The small-impedance assumption in the angular absorptance of a good conductor

1. The law and its premises

Light in vacuum meets a flat, smooth metal at angle θ from the normal. The metal is isotropic, non-magnetic and local in its response, and so thick that no light leaves through the back. Hence absorptance A = 1 − R.

Conventions:
- Time factor exp(−iωt); N = n + iκ with n > 0 and κ > 0.
- C = cos θ, S = sin θ.
- Impedances are in units of the vacuum impedance Z₀.
- Normal-incidence surface impedance: ζ = 1/N = r − ix, with r = n/|N|² and x = κ/|N|².

The linear law reads

A_s ≈ A₀ C,  A_p ≈ A₀/C,  A_s A_p ≈ A₀²,  A₀ = 4 Re(1/N) = 4r.

The assumption examined here is |N| ≫ 1, or |ζ| ≪ 1. For p light it must be sharpened to |ζ| ≪ C. The task is to find where it enters, and what comes next when it is dropped.

2. Absorptance before any approximation

Inside the metal the field varies as exp[i(ω/c)(Sx′ + qz)], where x′ runs along the surface, z points into the metal, c is the speed of light and

q = √(N² − S²), with Im q > 0.

Maxwell's equations fix the ratio of tangential E to tangential H at the surface:

s: 1/q
p: q/N²

In vacuum the incident wave has the ratio 1/C for s and C for p. Divide metal by vacuum:

w_s = C/q,  w_p = q/(N²C).

Continuity of the tangential fields gives a reflection amplitude of modulus |1 − w|/|1 + w| in both polarisations. Therefore

A = 1 − |1 − w|²/|1 + w|² = 4 Re w / |1 + w|².  (1)

Equation (1) uses no assumption about the size of N.

3. Where the assumption enters

It enters twice.

Step (i), inside the metal. Replace q by N, which means the wave in the metal runs along the normal whatever θ is. Then w_s → Cζ and w_p → ζ/C.

Step (ii), at the surface. Replace |1 + w|² by 1, which means the tangential magnetic field is taken as that of a perfect mirror, twice the incident one.

With both steps, (1) becomes 4rC for s and 4r/C for p. This is the linear law. Step (ii) needs |w| ≪ 1. For p that is |ζ|/C ≪ 1, which is the condition cos θ ≫ 1/|N|.

4. The first correction

Undo step (i). Since q = N√(1 − S²ζ²),

w_s = Cζ (1 + S²ζ²/2 + …),
w_p = (ζ/C)(1 − S²ζ²/2 + …).  (2)

The relative change is of order ζ². Nothing appears at order ζ.

Undo step (ii). Put w = u + iv. Then |1 + w|² = 1 + 2u + u² + v², and

1/|1 + w|² = 1 − 2u + 3u² − v² + O(|w|³).  (3)

Here a term of first order does appear. Let |ζ| → 0 at fixed θ and fixed phase of N. The first correction is then −2u, with u = rC for s and u = r/C for p:

A_s = A₀C (1 − 2rC + …)
A_p = (A₀/C)(1 − 2r/C + …).  (4)

Call the linear-law value L, so L = A₀C or L = A₀/C. In both cases 2u = L/2, and (4) becomes one rule:

A = L (1 − L/2 + …).  (5)

The relative correction is half the absorptance itself, with a minus sign. Inverted to the same order, L = A(1 + A/2). A measured absorptance can thus be corrected without knowing N.

5. The next order, and why it is needed

The first correction contains r, the real part of ζ, whereas the next order contains x². For κ ≫ n, r is much smaller than x, so the order in |ζ| does not settle which term is larger. Collect the second-order terms.

From (2), with Re ζ³ = r(r² − 3x²), Re w changes by the relative amount

s: +S²(r² − 3x²)/2
p: −S²(r² − 3x²)/2

From (3), the terms 3u² − v² give

s: C²(3r² − x²)
p: (3r² − x²)/C²

Add them to (4):

A_s/(A₀C) = 1 − 2rC + C²(3r² − x²) + S²(r² − 3x²)/2 + O(|ζ|³)
A_p C/A₀ = 1 − 2r/C + (3r² − x²)/C² − S²(r² − 3x²)/2 + O(|ζ|³).  (6)

Now hold n fixed and let κ → ∞. Then r → n/κ² and x² → 1/κ², so both orders fall off as 1/κ²:

s: relative correction → −(2nC + C² + 3S²/2)/κ²
p: relative correction → −(2n/C + 1/C² − 3S²/2)/κ².  (7)

In each bracket the first term comes from (4), the rest from second order. Their ratio depends on n and θ, and κ has dropped out. A larger κ shrinks the whole correction but does not make (4) a better account of it. A larger n does.

6. Size for a model wiring metal

Take a wavelength of 5000 nm and θ = 45°. The metal is a model free-electron conductor with

N² = 1 − E_p²/[E(E + iΓ)],  E = hc/λ,

an assumed plasma energy E_p = 8 eV and an assumed damping energy Γ = 0.05 eV. The results below belong to this model.

Optical constants:
- n = 3.17, κ = 31.8, |N| = 31.9
- r = 0.00311, x = 0.0312
- A₀ = 0.0125

Absorptance at 45°:

quantity | s | p
linear law L | 0.008807 | 0.01761
equation (1) | 0.008758 | 0.01744

Relative correction to the linear law, in percent:

contribution | s | p
first, equation (4) | −0.440 | −0.881
second order, equation (6) | −0.120 | −0.116
sum of the two | −0.560 | −0.997
from equation (1) | −0.559 | −0.994

Readings:
- The linear law overestimates both absorptances, and p by more than s.
- The first correction is the larger part in both polarisations. The second order adds 27.2 % of it for s and 13.2 % of it for p.
- Rule (5) in use: take A_p from (1) as the measured value and form C·A_p(1 + A_p/2) as the estimate of A₀. It deviates from A₀ by −0.131 %, against −0.994 % for the uncorrected estimate C·A_p.

7. What happens to the product rule

The product A_s A_p can be compared with two different quantities.

Comparison with A₀² = (4r)². From (4), the first relative correction is −2r(C + 1/C). In the model the full deviation is −1.55 %.

Comparison with A_n², where A_n is the absorptance at normal incidence. A_n has its own correction: set C = 1 in (4) to get A_n = A₀(1 − 2r + …). Part of the error therefore cancels. To see how much, take the logarithm of (1):

ln A = ln(4 Re w) − 2 Re ln(1 + w) = ln(4 Re w) − 2 Re w + Re w² + O(|w|³).

Add s and p, then subtract twice the normal-incidence value. The S² terms from (2) cancel at second order. What remains is

ln(A_s A_p/A_n²) = −2r(C + 1/C − 2) − (x² − r²)(C² + 1/C² − 2) + O(|ζ|³).

With C + 1/C − 2 = (1 − C)²/C and C² + 1/C² − 2 = S⁴/C²,

ln(A_s A_p/A_n²) = −2r(1 − C)²/C − (x² − r²)S⁴/C² + O(|ζ|³).  (8)

The second term divided by the first is

(κ² − n²)(1 + C)²/(2n|N|²C).

In the model this ratio is 0.636. The cancellation has weakened the first-order term more than the second-order one, so (4) alone does not describe the product. The deviation of A_s A_p from A_n² is −0.123 %, smaller in size than the deviation from A₀².

8. Where the p expansion ends

The p correction in (4) grows as 1/C, so near grazing incidence the series must be replaced. Keep step (i), whose relative error is of order |ζ|² at every angle, and drop step (ii). With w_p = ζ/C, equation (1) gives

A_p = 4rC/[(C + r)² + x²] = 4r/(C + 2r + |ζ|²/C).  (9)

The sum C + |ζ|²/C is smallest when its two terms are equal. So A_p peaks at

cos θ = |ζ| = 1/|N|,  A_p,max = 2r/(|ζ| + r) = 2n/(|N| + n).

At that angle the linear law gives 4n/|N|. The ratio of (9) to the linear law is

1/[2(1 + n/|N|)],

which is below one half for every n > 0. This is the content of the condition cos θ ≫ 1/|N|: at cos θ = 1/|N| the linear law is too large by more than a factor of two.

Step (ii) fails towards grazing incidence, as the plot of A_p against cos θ shows for the model metal of section 6, with λ = 5000 nm, E_p = 8 eV and Γ = 0.05 eV held fixed. As cos θ falls, the linear law keeps rising, while equation (1) bends away from it, peaks at the marked value cos θ = 1/|N| and then drops.

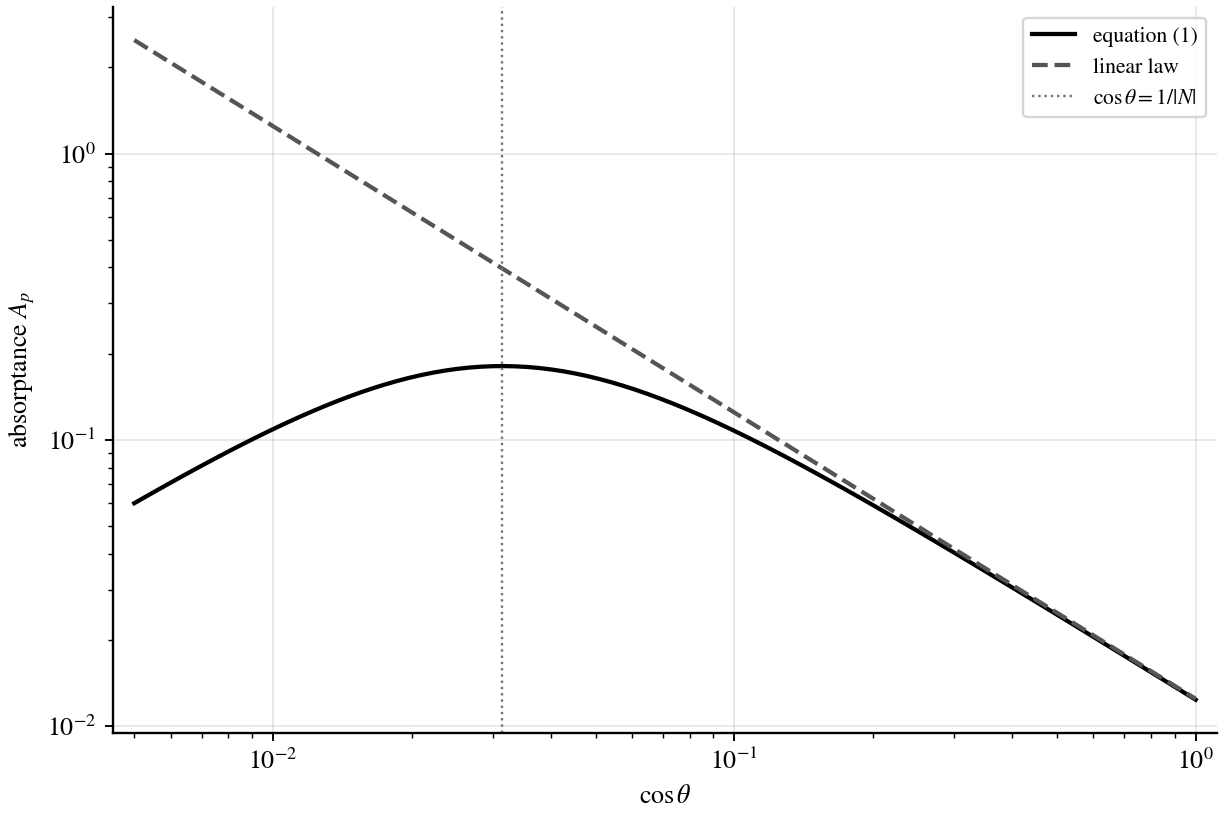

For the model metal the peak lies at θ = 88.2°. There (9) gives 0.181 and the linear law 0.398.

9. Summary

- The assumption |N| ≫ 1 acts inside the metal (q → N) and at the surface (|1 + w|² → 1).
- The first correction comes from the surface step: A = L(1 − L/2).
- The refraction step contributes from second order on. For κ ≫ n, the weight of second order relative to first is set by n and θ.
- In the model at 5000 nm and 45°, the full correction is −0.559 % for s and −0.994 % for p.